# How is the generalised cross section for pressure broadening and shift derived?

**Question**

I would like to get the width and the shift of a molecular line from the $S$ matrix for collisions with the surrounding gas. How does one arrive at the complex cross section that contains two $6j$ symbols and a product of two $S$ matrices? At which energies are those matrices taken, and what fixes the sign of the shift? And in what sense is the real part half of $\sigma_{\rm inel}(i)+\sigma_{\rm inel}(f)+\int|f_i-f_f|^2\,d\Omega$ when the levels are degenerate and the amplitudes depend on $m$? A worked example for the R(0) line of HCl in para-H₂ at 300 K would help.

**Answer**

A spectral line is the Fourier transform of a coherence between two levels. A collision multiplies this coherence by the $S$ matrix of the upper level on one side and by the adjoint $S$ matrix of the lower level on the other. Counting the collisions gives a complex cross section, and summing over magnetic quantum numbers gives the $6j$ symbols.

## 1. Premises and conventions

1. The absorber is a closed-shell linear molecule. A level $a$ has a vibrational label, a definite parity, an integer angular momentum $j_a$, an energy $E_a$ and $2j_a+1$ degenerate substates $m_a$. The line joins the lower level $i$ to the upper level $f$, at $\omega_0=(E_f-E_i)/\hbar$.
2. The radiation is weak enough for linear response and couples to the molecule through a spherical tensor of rank $q$. For electric dipole absorption $q=1$.
3. The perturbers have no internal structure and form an isotropic gas of number density $n$ and temperature $T$. Their interaction with the absorber is invariant under rotation and inversion of the pair, and falls off faster than $R^{-3}$ with the separation $R$. Bound pairs are left out.
4. The impact limit holds. Collisions are binary and independent, and their duration $\tau_c$ is short compared both with the time between collisions and with $1/|\omega-\omega_0|$, where $\omega$ is the frequency of the radiation.
5. Before each collision the relative velocity is drawn afresh from the Maxwell distribution for the reduced mass $\mu$, independently of the internal state. The Doppler effect is left out.
6. The line is isolated: all other transition frequencies differ from $\omega_0$ by much more than the collisional relaxation rates.

The kinetic energy of relative motion is $E=\mu v^2/2=\hbar^2k^2/2\mu$, and $\lambda=(l,m_l)$ labels a partial wave. The $S$ matrix is unitary over the open channels and equals the identity when there is no interaction. Angular momenta follow the Condon–Shortley phases. Spherical Bessel functions are written $g_l$, to keep the letter $j$ for the rotor, and the norm of a matrix is defined by $\|Y\|^2=\operatorname{tr}Y^\dagger Y$.

Angle brackets around a function of the speed denote the Maxwell average. Substituting $x=E/k_BT$ in the distribution $4\pi v^2(\mu/2\pi k_BT)^{3/2}e^{-E/k_BT}$ gives

$$\langle v\sigma\rangle=\bar v\int_0^\infty x\,e^{-x}\,\sigma(E=xk_BT)\,dx,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi\mu}}.\tag{1}$$

## 2. The coherence that carries the line

Let $X$ be the block of the absorber's density matrix $\rho$ that connects the two levels, $X_{m_fm_i}=\langle f\,m_f|\rho|i\,m_i\rangle$. It has $2j_f+1$ rows and $2j_i+1$ columns, and without collisions it evolves as $e^{-i\omega_0t}$.

By the Wigner–Eckart theorem, the same block of component $Q$ of the radiative coupling is proportional to

$$(U_Q)_{m_fm_i}=(-1)^{j_f-m_f}\sqrt{2q+1}\begin{pmatrix}j_f&q&j_i\\-m_f&Q&m_i\end{pmatrix}.\tag{2}$$

The orthogonality relations of the $3j$ symbols give $\|U_Q\|=1$ and

$$\frac{1}{2q+1}\sum_QU_QU_Q^\dagger=\frac{\mathbb 1}{2j_f+1},\qquad \frac{1}{2q+1}\sum_QU_Q^\dagger U_Q=\frac{\mathbb 1}{2j_i+1}.\tag{3}$$

In equilibrium $\rho$ is a multiple of the identity within each level. A weak, short pulse changes $\rho$ in proportion to its commutator with the coupling, so it creates an $X$ equal to $U_Q$ times a constant that contains the population difference. The field then sees the projection of $X(t)$ on the same tensor. By linear response, the absorption profile near $\omega_0$ is

$$I(\omega)\propto\operatorname{Re}\int_0^\infty e^{i\omega t}\operatorname{tr}\!\big[U_Q^\dagger X(t)\big]\,dt,\qquad X(0)=U_Q.\tag{4}$$

## 3. How often each partial wave arrives

A plane wave of unit density has the expansion

$$e^{i\mathbf k\cdot\mathbf R}=4\pi\sum_\lambda i^l g_l(kR)\,Y_\lambda^*(\hat{\mathbf k})\,Y_\lambda(\hat{\mathbf R}).$$

At large $R$, $g_l(kR)\to\sin(kR-l\pi/2)/kR$. The incoming part of the wave $\lambda$ therefore has a radial amplitude of modulus $2\pi|Y_\lambda(\hat{\mathbf k})|/kR$, and it carries the flux $v(2\pi/k)^2|Y_\lambda(\hat{\mathbf k})|^2$ through a large sphere.

The gas is isotropic, and the average of $Y_\lambda^*(\hat{\mathbf k})Y_{\lambda'}(\hat{\mathbf k})$ over directions is $\delta_{\lambda\lambda'}/4\pi$. This removes the cross terms between different partial waves. Perturbers of speed $v$ and density $n$ thus act as an incoherent mixture of incoming spherical waves, each of which arrives at the rate

$$nv\,\frac{\pi}{k^2}.\tag{5}$$

## 4. What one collision does

By premise 4 an incoming wave can be built as a packet that lasts much longer than $\tau_c$, but much less than the time between collisions and than $1/|\omega-\omega_0|$. The first condition makes its energy spread small compared with $\hbar/\tau_c$, so that $S$ is constant across it. The second lets the collision be treated as a sudden event once the free evolution is factored out.

The pair enters with the density matrix $\rho\otimes|\lambda\rangle\langle\lambda|$ and leaves with $S(\rho\otimes|\lambda\rangle\langle\lambda|)S^\dagger$. The new state of the absorber is the trace of this over the outgoing relative motion.

Inelastic elements of $S$ feed other blocks of $\rho$ into $X$. A block with transition frequency $\omega'$ contributes with the relative phase $e^{i(\omega_0-\omega')t}$, where $t$ is the random time of the collision. By premise 6 these contributions average to zero. What remains involves the elastic blocks $\mathsf S^a_{\lambda'\lambda}$, the square matrices with elements

$$(\mathsf S^a_{\lambda'\lambda})_{m'm}=\langle a\,m',\lambda'|S|a\,m,\lambda\rangle .$$

In terms of them a collision in the wave $\lambda$ produces the change

$$X\;\to\;\sum_{\lambda'}\mathsf S^f_{\lambda'\lambda}\,X\,\mathsf S^{i\,\dagger}_{\lambda'\lambda}.\tag{6}$$

The same incoming packet stands on both sides of the density matrix. Hence **the two $S$ matrices are taken at the same kinetic energy $E$**, which means at the different total energies $E_f+E$ and $E_i+E$. Inelastic collisions still act in (6), because they take probability out of the elastic blocks.

## 5. Width and shift

Multiply the change (6) by the rate (5), sum over partial waves and average over speeds. With the free evolution restored,

$$\frac{dX}{dt}=-i\omega_0X-n\langle v\,\mathcal L\rangle X,\qquad \mathcal LX=\frac{\pi}{k^2}\sum_{\lambda\lambda'}\Big[\delta_{\lambda\lambda'}X-\mathsf S^f_{\lambda'\lambda}X\,\mathsf S^{i\,\dagger}_{\lambda'\lambda}\Big].\tag{7}$$

The map $\mathcal L$ commutes with rotations of the absorber. The reason is that $S$ commutes with rotations of the pair, while the sums over complete sets of $m_l$ and $m_l'$ are unchanged by a rotation of the orbital states.

The matrices $X$ transform as the product of the angular momenta $j_f$ and $j_i$, which contains each rank from $|j_f-j_i|$ to $j_f+j_i$ once. By Schur's lemma, $U_Q$ is then an eigenmatrix of $\mathcal L$, with an eigenvalue independent of $Q$. Define the generalised cross section $\sigma$ as the *complex conjugate* of this eigenvalue. Projecting $\mathcal LU_Q=\sigma^*U_Q$ on $U_Q$ and averaging over $Q$ gives

$$\sigma^*=\frac{\pi}{k^2}\sum_{\lambda\lambda'}\Big[\delta_{\lambda\lambda'}-\frac{1}{2q+1}\sum_Q\operatorname{tr}\big(U_Q^\dagger\,\mathsf S^f_{\lambda'\lambda}\,U_Q\,\mathsf S^{i\,\dagger}_{\lambda'\lambda}\big)\Big].\tag{8}$$

The solution of (7) is $X(t)=U_Q\exp[-i\omega_0t-n\langle v\sigma^*\rangle t]$, and (4) becomes

$$I(\omega)\propto\operatorname{Re}\frac{1}{n\langle v\operatorname{Re}\sigma\rangle-i\big(\omega-\omega_0+n\langle v\operatorname{Im}\sigma\rangle\big)}.$$

In terms of the wavenumber $\tilde\nu=\omega/2\pi c$ this is the Lorentzian $\gamma/[(\tilde\nu-\tilde\nu_0-\Delta)^2+\gamma^2]$, whose half-width at half maximum and shift are

$$\boxed{\;\gamma=\frac{n\langle v\operatorname{Re}\sigma\rangle}{2\pi c},\qquad \Delta=-\frac{n\langle v\operatorname{Im}\sigma\rangle}{2\pi c}\;}\tag{9}$$

The minus sign belongs to the convention just chosen, in which $\sigma$ contains the $S$ matrix of the upper level complex conjugated. A positive $\Delta$ moves the line to higher wavenumber.

## 6. Summing over the magnetic quantum numbers

For fixed $l$ and $l'$, the sums over $m_l$ and $m_l'$ in (8) combine with the trace over rotor substates into one trace over the product space of rotor and orbital motion. A trace can be evaluated in any orthonormal basis. Choose the coupled states $|(j\,l)JM\rangle$, with $\mathbf J=\mathbf j+\mathbf l$. Rotational invariance makes $S$ diagonal in $J$ and $M$ and independent of $M$. Write its elastic elements in level $a$ as $S^J_a(l',l)$.

The tensor $U_Q$ acts on the rotor and leaves the orbital state alone. The recoupling theorem for a tensor that acts on one part of a coupled system gives

$$\begin{aligned}\langle(j_f\,l)J_fM_f|U_Q|(j_i\,l)J_iM_i\rangle={}&(-1)^{J_f-M_f}\begin{pmatrix}J_f&q&J_i\\-M_f&Q&M_i\end{pmatrix}(-1)^{j_f+l+J_i+q}\\&\times\sqrt{(2q+1)(2J_i+1)(2J_f+1)}\;W_l,\end{aligned}\tag{10}$$

where

$$W_l=\begin{Bmatrix}j_i&q&j_f\\J_f&l&J_i\end{Bmatrix}.$$

The trace in (8) contains the real element (10) twice. It appears with $l$ for $U_Q$, which stands before the collision, and with $l'$ for $U_Q^\dagger$, which stands after it. This is the origin of the two $6j$ symbols.

Both factors carry the same $3j$ symbol, whose square summed over $M_i$, $M_f$ and $Q$ is 1. The factor $2q+1$ cancels against the average over $Q$, and the phases multiply to $(-1)^{l+l'}$. The second term of (8), summed over $m_l$ and $m_l'$, is therefore

$$\sum_{J_iJ_f}(-1)^{l+l'}(2J_i+1)(2J_f+1)\,W_lW_{l'}\,S_f^{J_f}(l',l)\,S_i^{J_i}(l',l)^*.\tag{11}$$

Inversion symmetry conserves the product of $(-1)^l$ and the parity of the level. An elastic element has the same level on both sides, so it vanishes unless $l+l'$ is even, and the phase in (11) can be dropped.

To bring the first term of (8) to the same form, put $S=1$ in the calculation just made. The trace is then $\|U_Q\|^2=1$ for each of the $2l+1$ values of $m_l$, so

$$\sum_{J_iJ_f}(2J_i+1)(2J_f+1)\,W_l^2=2l+1.\tag{12}$$

Insert (11) and (12) in (8) and take the complex conjugate:

$$\boxed{\begin{aligned}\sigma=\frac{\pi}{k^2}\sum_{l\,l'J_iJ_f}&(2J_i+1)(2J_f+1)\begin{Bmatrix}j_i&q&j_f\\J_f&l&J_i\end{Bmatrix}\begin{Bmatrix}j_i&q&j_f\\J_f&l'&J_i\end{Bmatrix}\\&\times\Big[\delta_{ll'}-S_i^{J_i}(l',l)\,S_f^{J_f}(l',l)^*\Big]\end{aligned}}\tag{13}$$

Under premises 1 to 6, equations (1), (9) and (13) give the width and the shift from the elastic elements of the $S$ matrix.

## 7. The real part

Return to the uncoupled form (8), and suppress the labels $\lambda'\lambda$ for a moment. Expanding a squared norm and using the cyclic property of the trace gives

$$\|\mathsf S^fU_Q-U_Q\mathsf S^i\|^2=\|\mathsf S^fU_Q\|^2+\|U_Q\mathsf S^i\|^2-2\operatorname{Re}\operatorname{tr}\big(U_Q^\dagger\mathsf S^fU_Q\mathsf S^{i\,\dagger}\big).\tag{14}$$

The last trace is the one in (8). By (3), the averages over $Q$ of the first two terms on the right are $\|\mathsf S^f\|^2/(2j_f+1)$ and $\|\mathsf S^i\|^2/(2j_i+1)$.

Summed over $\lambda'$, each of these is the probability that a collision in the wave $\lambda$ leaves the molecule in its level, averaged over the initial substates. By unitarity, the rest of the probability goes to other levels. With the rate (5), the total inelastic cross section of level $a$ is thus

$$\sigma_{\rm inel}(a)=\frac{\pi}{k^2}\sum_\lambda\Big[1-\frac{1}{2j_a+1}\sum_{\lambda'}\|\mathsf S^a_{\lambda'\lambda}\|^2\Big].\tag{15}$$

Solve (14) for the real part of the trace, insert it in (8), and share the term $\delta_{\lambda\lambda'}$ equally between the two levels. The result is

$$\boxed{\;\operatorname{Re}\sigma=\tfrac12\big[\sigma_{\rm inel}(i)+\sigma_{\rm inel}(f)+\sigma_{\rm diff}\big]\;}\tag{16}$$

with

$$\sigma_{\rm diff}=\frac{\pi}{k^2}\,\frac{1}{2q+1}\sum_{Q\lambda\lambda'}\|\mathsf S^f_{\lambda'\lambda}U_Q-U_Q\mathsf S^i_{\lambda'\lambda}\|^2.\tag{17}$$

To express (17) through amplitudes, use the partial-wave expansion of the elastic amplitude, which is a matrix in the substates:

$$\mathsf f_a(\hat{\mathbf k}',\hat{\mathbf k})=\frac{2\pi}{ik}\sum_{\lambda\lambda'}i^{\,l-l'}\,Y_{\lambda'}(\hat{\mathbf k}')\,Y_\lambda^*(\hat{\mathbf k})\,\big(\mathsf S^a_{\lambda'\lambda}-\delta_{\lambda\lambda'}\big).$$

The terms $\delta_{\lambda\lambda'}$ cancel in $\mathsf f_fU_Q-U_Q\mathsf f_i$. Take the squared norm, integrate over outgoing directions and average over incoming ones. The orthonormality of the spherical harmonics leaves the sum in (17) with the prefactor $(2\pi/k)^2/4\pi=\pi/k^2$, so

$$\sigma_{\rm diff}=\frac{1}{2q+1}\sum_Q\int\frac{d\Omega_{\mathbf k}}{4\pi}\int d\Omega_{\mathbf k'}\,\|\mathsf f_fU_Q-U_Q\mathsf f_i\|^2.\tag{18}$$

If the amplitudes are multiples of the identity, $\mathsf f_a=f_a\mathbb 1$, then $\|U_Q\|=1$ reduces this to

$$\sigma_{\rm diff}=\int|f_i-f_f|^2\,d\Omega,$$

which is the expression in the question. For amplitudes that depend on $m$ or change it, (18) is the meaning to give to that integral.

All three terms in (16) are non-negative, so the half-width cannot be negative. Elastic scattering with the same scalar amplitude in both levels contributes nothing to it, however large the elastic cross section is.

## 8. The R(0) line

For R(0), $j_i=0$, $j_f=1$ and $q=1$. The triangle conditions force $J_i=l=l'$, and the $6j$ symbol with a zero entry gives $W_l^2=1/[3(2l+1)]$. Equation (13) becomes

$$\sigma=\frac{\pi}{k^2}\sum_l(2l+1)\big[1-S_i^{\,l}(l,l)\,\bar S_f(l)^*\big],\qquad \bar S_f(l)=\sum_{J=|l-1|}^{l+1}\frac{2J+1}{3(2l+1)}\,S_f^J(l,l).\tag{19}$$

Here $\bar S_f(l)$ is the mean of the diagonal elements of $S$ over the $3(2l+1)$ states with $j=1$ and the given $l$. It is a normalised trace and can be evaluated in any basis.

The matrix $U_Q$ is now a unit column vector with its entry at $m_f=Q$, so the integrand of (18), averaged over $Q$, is

$$\frac13\sum_{mm'}\big|(\mathsf f_f)_{m'm}-\delta_{m'm}f_i\big|^2.$$

Elastic collisions that reorient the upper level, $m'\ne m$, therefore broaden the line.

## 9. Illustration: a model of HCl R(0) in para-H₂

**The model.** Take the R(0) line of the fundamental vibrational band, and treat para-H₂ as a structureless particle. Assume that the interaction does not couple vibrational levels and that in level $a$ it is

$$V_a=-\frac{C_a+A\cos\theta}{R^6},$$

where $\theta$ is the angle between the molecular axis and $\mathbf R$. The assumed parameters are $A$ = 5 eV Å⁶ and $C_f-C_i$ = 0.5 eV Å⁶. The numbers below are results of this model, not properties of the real gas.

The dynamics of the model rests on three further premises:

- The relative motion is a straight line, $\mathbf R=\mathbf b+\mathbf vt$, with impact parameter $b$.
- The molecular axis stays fixed during a passage.
- The partial waves form a continuum with $kb=l+\tfrac12$, so that $(\pi/k^2)\sum_l(2l+1)$ becomes $\int2\pi b\,db$.

**The $S$ matrix.** With these premises a passage multiplies the rotor wavefunction by $\exp(-i\int V_a\,dt/\hbar)$. Let $u$ be the cosine of the angle between the axis and $\mathbf b$. Then $\cos\theta$ is $bu/R$ plus a term odd in $t$, which integrates to zero. With $z=vt/b$, the remaining integrals are $\int_{-\infty}^\infty(1+z^2)^{-3}dz=3\pi/8$ and $\int_{-\infty}^\infty(1+z^2)^{-7/2}dz=16/15$. They give

$$S_a=e^{i(\eta_a+\chi u)},\qquad \eta_a=\frac{3\pi C_a}{8\hbar vb^5},\qquad \chi=\Big(\frac{b_0}{b}\Big)^5,\qquad b_0=\Big(\frac{16A}{15\hbar v}\Big)^{1/5}.$$

The phase difference between the levels is $\eta_f-\eta_i=\kappa\chi$, with the constant $\kappa=\frac{3\pi}{8}\cdot\frac{15}{16}\,(C_f-C_i)/A$.

Quantise along $\mathbf b$, so that $S_a$ conserves $m$. The probability density of $u$ is $\tfrac12$ for $j=0$. For $j=1$ it is $\tfrac12[1+2P_2(u)]$ when $m=0$ and $\tfrac12[1-P_2(u)]$ when $m=\pm1$, where $P_L$ is a Legendre polynomial. Since $\tfrac12\int_{-1}^1P_L(u)e^{i\chi u}du=i^Lg_L(\chi)$, the elastic elements are

$$\begin{aligned}j=0:&\quad e^{i\eta_i}g_0,\\ j=1,\ m=0:&\quad e^{i\eta_f}(g_0-2g_2),\\ j=1,\ m=\pm1:&\quad e^{i\eta_f}(g_0+g_2),\end{aligned}\tag{20}$$

with $g_0=\sin\chi/\chi$. The mean over the three upper substates is $\bar S_f=e^{i\eta_f}g_0$, whatever the orientation of the path.

**The cross section.** Insert this in (19) and change the variable from $b$ to $\chi$, using $b^2=b_0^2\chi^{-s}$ with $s=2/5$:

$$\sigma=\pi b_0^2\,F,\qquad F=s\int_0^\infty\chi^{-s-1}\big[1-e^{-i\kappa\chi}g_0(\chi)^2\big]\,d\chi.\tag{21}$$

To evaluate $F$, write $g_0^2=\tfrac14\int_{-1}^1\int_{-1}^1e^{-i(u+u')\chi}\,du\,du'$. For real $w$, an integration by parts leads to a gamma function:

$$s\int_0^\infty\chi^{-s-1}(1-e^{-iw\chi})\,d\chi=\Gamma(1-s)\,|w|^s\,e^{i(\pi s/2)\operatorname{sgn}w}.$$

Put $w=\kappa+u+u'$. The integrations over $u$ and $u'$ give the second difference, at $w=\kappa+2$, $\kappa$ and $\kappa-2$, of the second antiderivative of this expression. For $0\le\kappa\le2$,

$$F=\frac{\Gamma(1-s)}{4(s+1)(s+2)}\Big\{e^{i\pi s/2}\big[(2+\kappa)^{s+2}-2\kappa^{s+2}\big]+e^{-i\pi s/2}(2-\kappa)^{s+2}\Big\}.\tag{22}$$

**The three parts of the width.** With the elements (20), the quantities to be integrated over $2\pi b\,db$ in (15) and (17) are

$$\begin{aligned}\sigma_{\rm inel}(i):&\quad 1-g_0^2,\\ \sigma_{\rm inel}(f):&\quad 1-g_0^2-2g_2^2,\\ \sigma_{\rm diff}:&\quad 2g_2^2+2g_0^2(1-\cos\kappa\chi).\end{aligned}$$

Half their sum is $1-g_0^2\cos\kappa\chi$, the real part of the bracket in (21), as (16) requires. In $\sigma_{\rm diff}$ the first term comes from the dependence of the upper-level scattering on $m$, and the second from the phase difference between the levels.

Let $F_0$ be the value of (22) at $\kappa=0$. The one further integral needed is of the Weber–Schafheitlin type:

$$K=s\int_0^\infty2\chi^{-s-1}g_2^2\,d\chi=\frac{\pi s\,\Gamma(s+2)\,\Gamma(2-s/2)}{2^{s+2}\,\Gamma\big(\tfrac{s+3}{2}\big)^2\,\Gamma(4+s/2)}.$$

**The thermal average.** All these cross sections are proportional to $b_0^2$, and hence to $v^{-2/5}$. Since $v=\bar v\sqrt{\pi x/4}$, equation (1) gives

$$\frac{\langle v\sigma\rangle}{\bar v}=\sigma_0F,\qquad \sigma_0=\Big(\frac4\pi\Big)^{1/5}\Gamma\big(\tfrac95\big)\,\pi b_0(\bar v)^2.\tag{23}$$

For an ideal gas at pressure $p$, $n=p/k_BT$. At fixed pressure the width and the shift of the model therefore both vary as $T^{-1}\,T^{3/10}=T^{-7/10}$.

**Numbers.** Take masses of 35.98 amu and 2.016 amu, $T$ = 300 K and $p$ = 1 atm. Then $\mu$ = 1.91 amu, $\bar v$ = 1.82 km/s, $n$ = 2.45 × 10¹⁹ cm⁻³ and $b_0(\bar v)$ = 3.38 Å.

With $b_0/\bar v$ as the duration of a collision and $1/(n\pi b_0^2\bar v)$ as the time between collisions, the ratio of the two is $n\pi b_0^3$ = 0.0030. This is small compared with 1, as premise 4 requires.

The assumed potential gives $\kappa$ = 0.110 and $\sigma_0$ = 35.2 Å². The thermally averaged cross sections are:

| Quantity | In units of $\sigma_0$ | Value (Å²) |
|---|---|---|
| $\sigma_{\rm inel}(i)$ | $F_0$ | 33.29 |
| $\sigma_{\rm inel}(f)$ | $F_0-K$ | 31.78 |
| $\sigma_{\rm diff}$, dependence on $m$ | $K$ | 1.51 |
| $\sigma_{\rm diff}$, phase difference | $2(\operatorname{Re}F-F_0)$ | 0.28 |
| $\operatorname{Re}\sigma$, half the sum of the rows above | $\operatorname{Re}F$ | 33.43 |
| $\operatorname{Im}\sigma$ | $\operatorname{Im}F$ | 3.18 |

Inelastic collisions supply 97.3 % of the model's width. By (9), the model line has the half-width $\gamma$ = **0.0792 cm⁻¹** and the shift $\Delta$ = **−0.00754 cm⁻¹** at 1 atm. The shift is towards lower wavenumber because $C_f>C_i$: a passing perturber lowers the upper level more than the lower one.

The shift responds to a small difference between the two potentials much more strongly than the width does: $\operatorname{Im}\sigma$ rises linearly from zero, while $\operatorname{Re}\sigma$ starts out flat. The figure shows both, with the inelastic and elastic parts of (16), as thermal averages against $C_f-C_i$ at fixed $A$ = 5 eV Å⁶ and $T$ = 300 K. The inelastic part is constant, so all the growth of the width comes from $\sigma_{\rm diff}/2$, which keeps the value 0.76 Å² even at $C_f=C_i$ because the upper-level scattering depends on $m$.

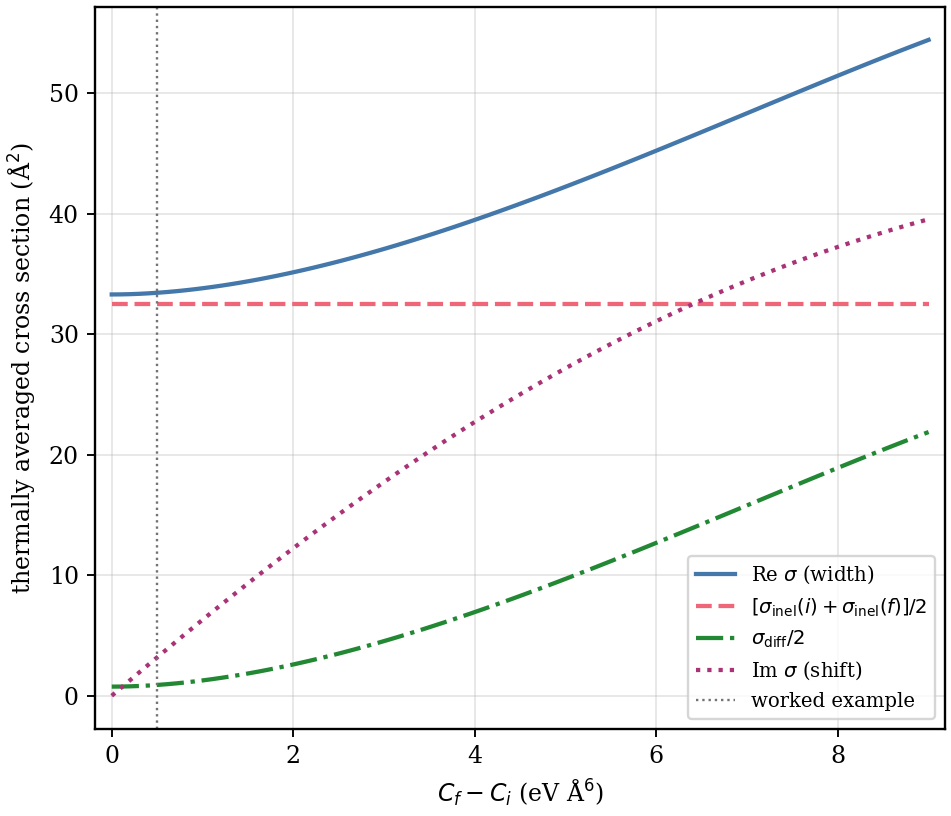

